# What fraction of a liquefied gas flashes when the pressure is released?

A liquefied gas is stored at temperature $T_0$ under its own vapour pressure. It is released to an ambient pressure $p_a$ at which it boils at a lower temperature $T_b$. I want the fraction of the liquid that turns into vapour before any heat comes in from outside, as the source term for a leak in the gas room of a fab.

If I set the heat given up by the cooling liquid, $m_0c_p(T_0-T_b)$, equal to the latent heat $h_v$ times the evaporated mass, I get the fraction $c_p(T_0-T_b)/h_v$. But this exceeds 1 when the superheat is large enough, and liquid that has already evaporated cannot go on supplying heat. How does the argument lead to $1-\exp[-c_p(T_0-T_b)/h_v]$ instead, and which process does each formula describe? What comes out for ammonia stored at 298 K and released to 1 bar, treated as a model liquid with round parameters?

---

## Answer

The exponential describes a release in which the vapour leaves as soon as it forms. Your linear formula is its limit for small superheat, and with the volume of the liquid set to zero it also describes a second process: adiabatic throttling through a valve, from which vapour and liquid emerge together at $T_b$. Problems 1 to 3 below derive the exponential and its limit, Problems 4 to 6 connect the two processes, Problems 7 and 8 add a varying latent heat and the storage pressure, and Problem 9 applies the results to the ammonia release.

### Notation and premises

The substance is pure, and temperatures and pressures are absolute. The symbols $u$, $v$, $s$ and $h=u+pv$ stand for internal energy, volume, entropy and enthalpy per unit mass. The index $\ell$ marks the liquid and the index $g$ the saturated vapour. The latent heat is

$$h_v(T)=h_g-h_\ell ,$$

with both phases at the temperature $T$ and the saturation pressure $p_s(T)$. We take $h_v>0$ and $v_g>v_\ell$ over the whole range from $T_b$ to $T_0$.

The boiling point is defined by $p_s(T_b)=p_a$, the storage pressure is $p_0=p_s(T_0)$, and the superheat is $\Delta T=T_0-T_b>0$. The mass of liquid is $m$, with the value $m_0$ at the start and $m_b$ on reaching $T_b$. The **flash fraction** is the mass fraction

$$f=1-\frac{m_b}{m_0}.$$

Four premises define the release.

- **P1.** The liquid has a constant specific volume $v_\ell$, and $du_\ell=c_p\,dT$ with constant $c_p$. Since $h_\ell=u_\ell+pv_\ell$, this coefficient equals $(\partial h_\ell/\partial T)_p$, the specific heat at constant pressure.
- **P2.** The liquid has a uniform temperature and stands at the saturation pressure of that temperature.
- **P3.** No heat is exchanged with walls or surroundings, and kinetic and potential energy are left out of the balances.
- **P4.** Vapour flows off as long as the pressure exceeds $p_a$. It leaves as it forms, saturated at the current temperature of the liquid, carries no drops, and exchanges no further heat with the liquid.

### Problem 1. One small step

*A mass $m$ of liquid is at temperature $T$. A small mass $d\mu$ of it evaporates. Find the change of temperature, show that the step produces no entropy, and find where the sequence of such steps ends.*

**Solution.** For the duration of the step, treat the liquid and the newly formed vapour together as a closed system. Before the step its internal energy is $mu_\ell$. Afterwards it is

$$(m-d\mu)(u_\ell+c_p\,dT)+u_g\,d\mu .$$

To first order in the small quantities the change is

$$dU=mc_p\,dT+(u_g-u_\ell)\,d\mu .$$

The volume grows by $(v_g-v_\ell)\,d\mu$ against the pressure $p_s$. With no heat supplied, the first law reads

$$mc_p\,dT+(u_g-u_\ell)\,d\mu=-p_s(v_g-v_\ell)\,d\mu .$$

Move the work term to the left. The coefficient of $d\mu$ becomes $(u_g+p_sv_g)-(u_\ell+p_sv_\ell)=h_v$, so that $mc_p\,dT+h_v\,d\mu=0$. The liquid mass changes by $dm=-d\mu$, which gives

$$mc_p\,dT=h_v\,dm. \tag{1}$$

Both $dm$ and $dT$ are negative: the liquid cools as it evaporates. The mass on the left is the mass still present, so liquid that has already evaporated supplies nothing to later steps.

For the entropy, $T\,ds=du+p\,dv$ and P1 give $ds_\ell=c_p\,dT/T$. Coexisting phases have equal specific Gibbs energies $h-Ts$, so $s_g-s_\ell=h_v/T$. The entropy of the closed system therefore changes by

$$dS=\frac{mc_p\,dT+h_v\,d\mu}{T}=0 .$$

Finally, the Clapeyron equation for two coexisting phases,

$$\frac{dp_s}{dT}=\frac{h_v}{T(v_g-v_\ell)}, \tag{2}$$

has a positive right side. The pressure thus falls as the liquid cools. By P4 the outflow ends when it reaches $p_a$, which happens at $T=T_b$.

### Problem 2. Adding up the steps

*Find the flash fraction, first for an arbitrary function $h_v(T)$ and then for a constant latent heat.*

**Solution.** Divide (1) by $mh_v$ to separate the variables:

$$\frac{dm}{m}=\frac{c_p\,dT}{h_v(T)} .$$

Integrate from the initial state $(m_0,T_0)$ to a later state $(m,T)$:

$$\ln\frac{m}{m_0}=-\int_T^{T_0}\frac{c_p\,dT'}{h_v(T')} .$$

Setting $T=T_b$ gives

$$f=1-\exp\left[-\int_{T_b}^{T_0}\frac{c_p\,dT}{h_v(T)}\right]. \tag{3}$$

If $h_v$ is constant, the liquid mass along the way is

$$m(T)=m_0\exp\left[-\frac{c_p(T_0-T)}{h_v}\right], \tag{4}$$

and the flash fraction is

$$\boxed{\,f=1-\exp\left[-\frac{c_p(T_0-T_b)}{h_v}\right]=1-e^{-J}\,} \tag{5}$$

Here $J=c_p\Delta T/h_v$ is the Jakob number, defined as the ratio of the sensible heat to the latent heat per unit mass. Equation (5) rests on P1 to P4 and a constant $h_v$.

Three consequences follow. The fraction lies between 0 and 1 for every positive $J$, which removes your first objection. It contains neither $m_0$ nor the time, so under these premises the size of the store and the rate of venting do not affect it. And by (4), $h_v/c_p$ is the drop in temperature over which the liquid mass falls by a factor $e$.

Solving (5) for the storage temperature that produces a prescribed fraction gives

$$T_0=T_b-\frac{h_v}{c_p}\ln(1-f). \tag{6}$$

### Problem 3. Small superheat

*Show that (5) reduces to the linear formula for $J\ll1$, and bound the difference. How strongly does $f$ respond to a change in $J$?*

**Solution.** The exponential series gives

$$f=J-\frac{J^2}{2}+\frac{J^3}{6}-\dots ,$$

so that

$$f\approx J=\frac{c_p(T_0-T_b)}{h_v}\qquad(J\ll1). \tag{7}$$

Small superheat therefore means $\Delta T\ll h_v/c_p$. The same expression results from (1) if the current mass $m$ on the left is replaced by $m_0$, which is the balance you wrote down.

For a bound, write the fraction as an integral:

$$f=\int_0^J e^{-y}\,dy .$$

For $y>0$ the integrand obeys $1-y<e^{-y}<1$. Integrating these inequalities from 0 to $J$ gives $J-J^2/2<f<J$, or

$$0<\frac{J-f}{J}<\frac J2 . \tag{8}$$

The linear formula thus overestimates the flash fraction of this process. For example, $J\le$ 0.1 guarantees that the excess is less than 5 % of the linear value.

The response to a change in $J$ is the logarithmic derivative

$$\frac{d\ln f}{d\ln J}=\frac{Je^{-J}}{1-e^{-J}}=\frac{J}{e^J-1}. \tag{9}$$

It lies between 0 and 1 because $e^J-1>J$. A small relative change in $c_p$, $\Delta T$ or $h_v$ therefore causes a relative change in $f$ that is smaller in magnitude.

### Problem 4. Throttling through a single valve

*Replace P4 by the following process. Saturated liquid at $T_0$ and $p_0$ flows steadily through an adiabatic valve, and liquid and vapour emerge together, in equilibrium at $p_a$ and $T_b$. Find the mass fraction $x$ of vapour at the outlet.*

**Solution.** For steady flow with no heat, no shaft work and no change of kinetic or potential energy, the first law says that the enthalpy per unit mass is the same on both sides. Write $h_{vb}=h_v(T_b)$ for the latent heat at the boiling point. Then

$$h_\ell(T_0,p_0)=(1-x)\,h_\ell(T_b,p_a)+x\,h_g(T_b)=h_\ell(T_b,p_a)+x\,h_{vb}.$$

By P1 the two liquid enthalpies differ by $c_p\Delta T+v_\ell(p_0-p_a)$, so

$$x=\frac{c_p\Delta T+v_\ell\,(p_0-p_a)}{h_{vb}} . \tag{10}$$

The second term in the numerator is the net flow work done on the liquid. For Problems 5 to 8 we add a premise that removes it:

- **P5.** The specific volume of the liquid is set to zero, so that $dh_\ell=c_p\,dT$.

We also extend the definition of the Jakob number to $J=c_p\Delta T/h_{vb}$, which agrees with the earlier one when the latent heat is constant. Equation (10) then becomes

$$x=J. \tag{11}$$

This derivation uses no expansion in $J$, and it needs the latent heat at the single temperature $T_b$. It does presuppose two phases at the outlet, which requires $J<1$. A value above 1 means that the incoming liquid has more enthalpy than saturated vapour at $T_b$, so that no liquid emerges and (11) does not apply. From here on we take $0<J<1$.

### Problem 5. From one stage to infinitely many

*Let the latent heat be constant. Lower the pressure in $N$ stages of the kind treated in Problem 4, each of which lowers the temperature by $\Delta T/N$, and remove the vapour after each stage. Find the total evaporated fraction $f_N$ and its dependence on $N$.*

**Solution.** By (11), each stage evaporates the fraction $c_p\Delta T/(Nh_v)=J/N$ of the liquid that enters it and passes on the fraction $1-J/N$. The surviving fractions multiply, so

$$f_N=1-\left(1-\frac JN\right)^N . \tag{12}$$

To see how this varies with $N$, define for $0<a\le1$

$$G(a)=1-(1-aJ)^{1/a},$$

so that $f_N=G(1/N)$. Since $aJ<1$, the series of the logarithm converges:

$$\ln[1-G(a)]=\frac{\ln(1-aJ)}{a}=-J-\frac{aJ^2}{2}-\frac{a^2J^3}{3}-\dots$$

Every term after the first is negative and grows in magnitude with $a$. Hence $1-G$ falls and $G$ rises as $a$ increases. For $a\to0$ the series tends to $-J$, and at $a=1$ the definition gives $G=J$. Therefore

$$1-e^{-J}<G(a)<J\qquad(0<a<1). \tag{13}$$

The staged fraction falls steadily from $f_1=J$ towards $1-e^{-J}$ as $N\to\infty$. Your two formulas are the two ends of one family: the vapour is removed once, at the end, or it is removed continuously.

### Problem 6. Where the missing energy goes

*Assume that $h_g$ rises with $T$ along the saturation line, as it does under P5 for a constant latent heat. Continuous removal and the single valve start from the same liquid, both are adiabatic, and both end with liquid at $T_b$. Yet the first evaporates less. Account for the difference.*

**Solution.** For continuous removal, P5 and (1) give the change in the enthalpy of the liquid as

$$d(mh_\ell)=mc_p\,dT+h_\ell\,dm=(h_v+h_\ell)\,dm=-h_g\,d\mu .$$

Integrate over the whole release:

$$m_0h_\ell(T_0)=m_bh_\ell(T_b)+\int h_g(T)\,d\mu .$$

Here $T$ is the temperature at which the parcel $d\mu$ left, and $\int d\mu=m_0f$. Subtract $m_0h_\ell(T_b)$ from both sides, and split $h_g(T)-h_\ell(T_b)$ into $h_{vb}$ and $h_g(T)-h_g(T_b)$. This gives

$$m_0c_p\Delta T=m_0f\,h_{vb}+H,\qquad H=\int\left[h_g(T)-h_g(T_b)\right]d\mu .$$

The quantity $H$ is the enthalpy that the departed vapour holds in excess of saturated vapour at $T_b$. Since $c_p\Delta T=Jh_{vb}$,

$$H=m_0h_{vb}\,(J-f). \tag{14}$$

The parcels leave at temperatures above $T_b$ and $h_g$ rises with $T$, so $H>0$ and therefore $f<J$.

For constant $h_v$ we can check (14) by evaluating $H$ directly. Put $y=c_p(T_0-T)/h_v$. Equation (4) gives $d\mu=m_0e^{-y}\,dy$. Because $h_g=h_\ell+h_v$, the bracket in $H$ is $c_p(T-T_b)=h_v(J-y)$. Then

$$H=m_0h_v\int_0^J(J-y)\,e^{-y}\,dy=m_0h_v\left(J-1+e^{-J}\right),$$

which is (14) with $f$ from (5).

The vapour that leaves early is warmer than $T_b$ and takes this enthalpy with it. Suppose it is throttled to $p_a$ and brought to equilibrium with the remaining liquid, adiabatically and at constant pressure. It cools to $T_b$ and evaporates a further mass $H/h_{vb}=m_0(J-f)$. The total fraction becomes $f+(J-f)=J$, the result for the single valve.

### Problem 7. A latent heat that varies with temperature

*Add the premise below, find $h_v(T)$, and recompute the flash fraction for continuous removal. Compare it with (5) and (11).*

- **P6.** The vapour is an ideal gas whose specific heat at constant pressure, $c_g$, is constant, with $0<c_g\le c_p$.

**Solution.** The enthalpy of an ideal gas is independent of pressure, so $dh_g=c_g\,dT$ along the saturation line. Together with P5 this gives $dh_v/dT=c_g-c_p$. Define

$$\delta=1-\frac{c_g}{c_p},\qquad 0\le\delta<1 .$$

Then

$$h_v(T)=h_{vb}-\delta\,c_p\,(T-T_b). \tag{15}$$

Under P5 and P6, a constant latent heat is thus the special case $c_g=c_p$. At the storage temperature the latent heat is $h_{v0}=h_{vb}(1-\delta J)$, which is positive because $\delta J<1$.

For $\delta>0$, change the variable in (3) from $T$ to $h_v$, using $dh_v=-\delta c_p\,dT$:

$$\int_{T_b}^{T_0}\frac{c_p\,dT}{h_v(T)}=\frac1\delta\ln\frac{h_{vb}}{h_{v0}}=-\frac1\delta\ln(1-\delta J).$$

The flash fraction, written $f_\delta$ to distinguish it from (5), is

$$f_\delta=1-(1-\delta J)^{1/\delta}. \tag{16}$$

This is the function $G$ of Problem 5 at $a=\delta$. Inequality (13) therefore applies at once:

$$1-e^{-J}<f_\delta<J\qquad(0<c_g<c_p). \tag{17}$$

When both are evaluated with the latent heat at the boiling point, your two formulas bracket the result. The binomial series of (16) is

$$f_\delta=J-\frac{c_g}{c_p}\,\frac{J^2}{2}+\dots ,$$

so the limit (7) is unchanged and the specific heat of the vapour enters at second order. As $c_g\to0$ the warm vapour carries off no excess enthalpy, and $f_\delta\to J$, in agreement with (14).

The exponential form can be kept if a suitable mean latent heat is used. From (15), $h_{vb}-h_{v0}=\delta c_p\Delta T$. Using this to eliminate $1/\delta$ from the integral gives

$$f_\delta=1-\exp\left(-\frac{c_p\Delta T}{\bar h_v}\right),\qquad \bar h_v=\frac{h_{vb}-h_{v0}}{\ln(h_{vb}/h_{v0})}. \tag{18}$$

Equation (5) thus holds for a latent heat linear in $T$ if $h_v$ is read as the logarithmic mean of its two end values.

### Problem 8. The storage pressure

*Under P5 and P6, find the pressure $p_0$ from which the release starts.*

**Solution.** Let $M$ be the mass of one molecule and $R_s=k_B/M$ the specific gas constant, with $k_B$ the Boltzmann constant. Inserting $v_g=R_sT/p_s$ and $v_\ell=0$ into (2) gives

$$\frac{d\ln p_s}{dT}=\frac{h_v(T)}{R_sT^2}=\frac{h_{vb}+\delta c_pT_b}{R_sT^2}-\frac{\delta c_p}{R_sT},$$

where the second step uses (15). Integrate from $T_b$, where $p_s=p_a$, up to $T_0$:

$$\ln\frac{p_0}{p_a}=\frac{h_{vb}+\delta c_pT_b}{R_s}\left(\frac1{T_b}-\frac1{T_0}\right)-\frac{\delta c_p}{R_s}\ln\frac{T_0}{T_b}. \tag{19}$$

The parameters that fix the flash fraction therefore fix the storage pressure as well, once the molecular mass is given.

### Problem 9. Ammonia stored at 298 K and released to 1 bar

*A store holds $m_0=$ 25 kg of liquid at $T_0=$ 298 K and vents to $p_a=$ 100 kPa, that is, 1 bar. Represent ammonia by a model substance with the molecular mass $M=$ 17 amu and the following assumed round parameters.*

| Parameter | Symbol | Assumed value |
|---|---|---|
| Boiling point at $p_a$ | $T_b$ | 240 K |
| Specific heat of the liquid | $c_p$ | 4.5 kJ/(kg K) |
| Latent heat at $T_b$ | $h_{vb}$ | 1400 kJ/kg |
| Specific heat of the vapour, for (c) and (d) | $c_g$ | 2.0 kJ/(kg K) |
| Specific volume of the liquid, for (d) | $v_\ell$ | 0.0015 m³/kg |

*(a) Find the flash fraction for continuous removal with constant latent heat. (b) Compare it with the linear formula and with a release in stages. (c) Let the latent heat vary. (d) Find the storage pressure and the size of the flow work dropped by P5. (e) Find the mole fraction that the vapour of part (a) produces in a room of 200 m³. (f) Find the effect of the storage temperature.*

**Solution.** All the results below rest on the assumed parameters and are the model's, not measured properties of ammonia.

**(a)** The superheat is $\Delta T=$ 58 K, to be compared with the temperature scale $h_{vb}/c_p=$ 311 K. The sensible heat is $c_p\Delta T=$ 261 kJ/kg, and the Jakob number is $J=$ 0.186. Equation (5) gives

$f=1-e^{-J}=$ **0.170**.

Of the stored liquid, 4.25 kg flashes and 20.75 kg remains at 240 K. Turning this remainder into vapour at $T_b$ and $p_a$ would take a heat input of $m_bh_{vb}=$ 29.0 MJ.

The sensitivity (9) is 0.91. To first order, raising the assumed $c_p$ by 1 % therefore raises $f$ by 0.91 % of its value, and raising the assumed latent heat by 1 % lowers it by the same amount.

**(b)** The linear formula gives 0.186. Its excess over $f$ is 8.8 % of the linear value, below the bound of 9.3 % set by (8). The guarantee of 5 % in Problem 3 covers superheats up to 31 K in this model, and the present superheat is larger.

By (12), a release in two stages evaporates the fraction 0.178 and a release in ten stages the fraction 0.172. By (14), the vapour removed continuously carries off an excess enthalpy of 572 kJ. Returned to the liquid, this would evaporate a further 0.41 kg and bring the fraction up to $J$.

**(c)** The assumed specific heats give $\delta=$ 0.556. By (15) the latent heat at the storage temperature is $h_{v0}=$ 1255 kJ/kg, and the logarithmic mean is $\bar h_v=$ 1326 kJ/kg. Equations (16) and (18) both give $f_\delta=$ 0.179. This lies inside the bracket (17) and exceeds the result of (a) by 5.0 % of that result.

**(d)** The specific gas constant is $R_s=$ 489 J/(kg K), and (19) gives $p_0=$ 911 kPa. With this pressure and the assumed $v_\ell$, the flow work in (10) is $v_\ell(p_0-p_a)=$ 1.2 kJ/kg. That is 0.47 % of the sensible heat, so restoring the term raises the fraction for the single valve by less than one part in a hundred. The result of (a) needs no such correction, because (1) was derived with $v_\ell$ retained.

**(e)** Let the room be at $T_0$ and $p_a$, and let the vapour warm to $T_0$ after it has left the liquid. As an ideal gas it then occupies

$$V=\frac{m_0f\,R_sT_0}{p_a},$$

which is 6.20 m³. Suppose that it pushes an equal volume of air out of the room and then mixes uniformly with the rest. For ideal gases at a common temperature and pressure the mole fraction equals the volume fraction, so the flashed vapour makes up 3.1 % of the gas in the room.

**(f)** Repeating (a), (b) and (c) at other storage temperatures gives the following fractions.

| $T_0$ (K) | Continuous removal, constant $h_v$ | Continuous removal, varying $h_v$ | Single valve, $J$ |
|---|---|---|---|
| 260 | 0.062 | 0.063 | 0.064 |
| 280 | 0.121 | 0.125 | 0.129 |
| 298 | 0.170 | 0.179 | 0.186 |
| 320 | 0.227 | 0.242 | 0.257 |

The gap between the first and last fractions in a row widens with the superheat, since $d(J-f)/dJ=1-e^{-J}>0$. By (6), halving the flash fraction of part (a) requires storage at 268 K.

The plot below shows the three fractions against the storage temperature, with $T_b=$ 240 K and the assumed $c_p$, $c_g$ and $h_{vb}$ held fixed. The curves nearly coincide at small superheat, where all reduce to the linear formula (7), and they separate as $T_0$ rises. The result for a varying latent heat stays between $1-e^{-J}$ and the single-valve value $J$, as (17) requires.

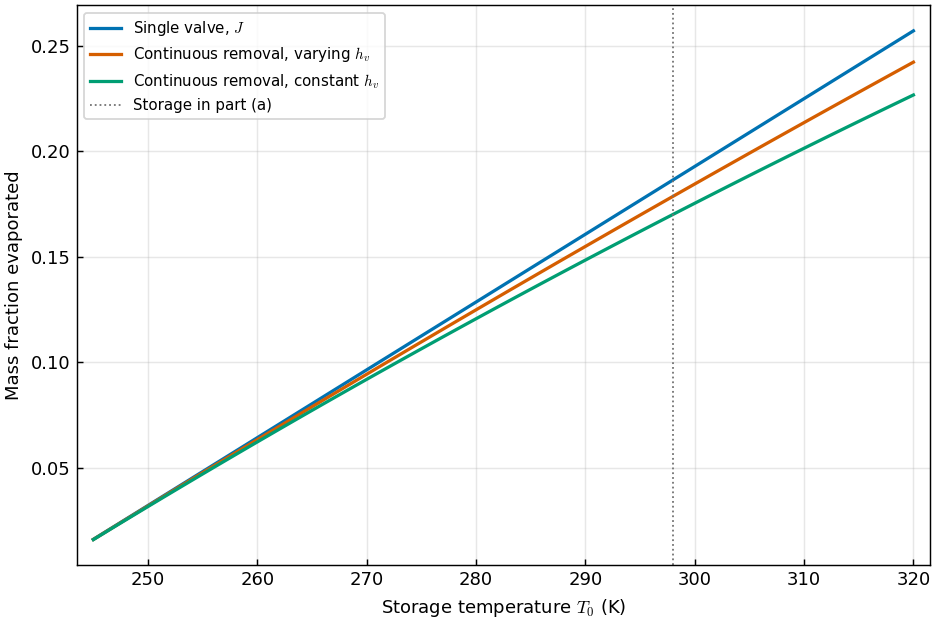

For the model of ammonia stored at 298 K and released to 1 bar with continuous removal of the vapour, **17.0 % of the liquid flashes** if the latent heat is held at its boiling-point value, and 17.9 % if it varies according to (15).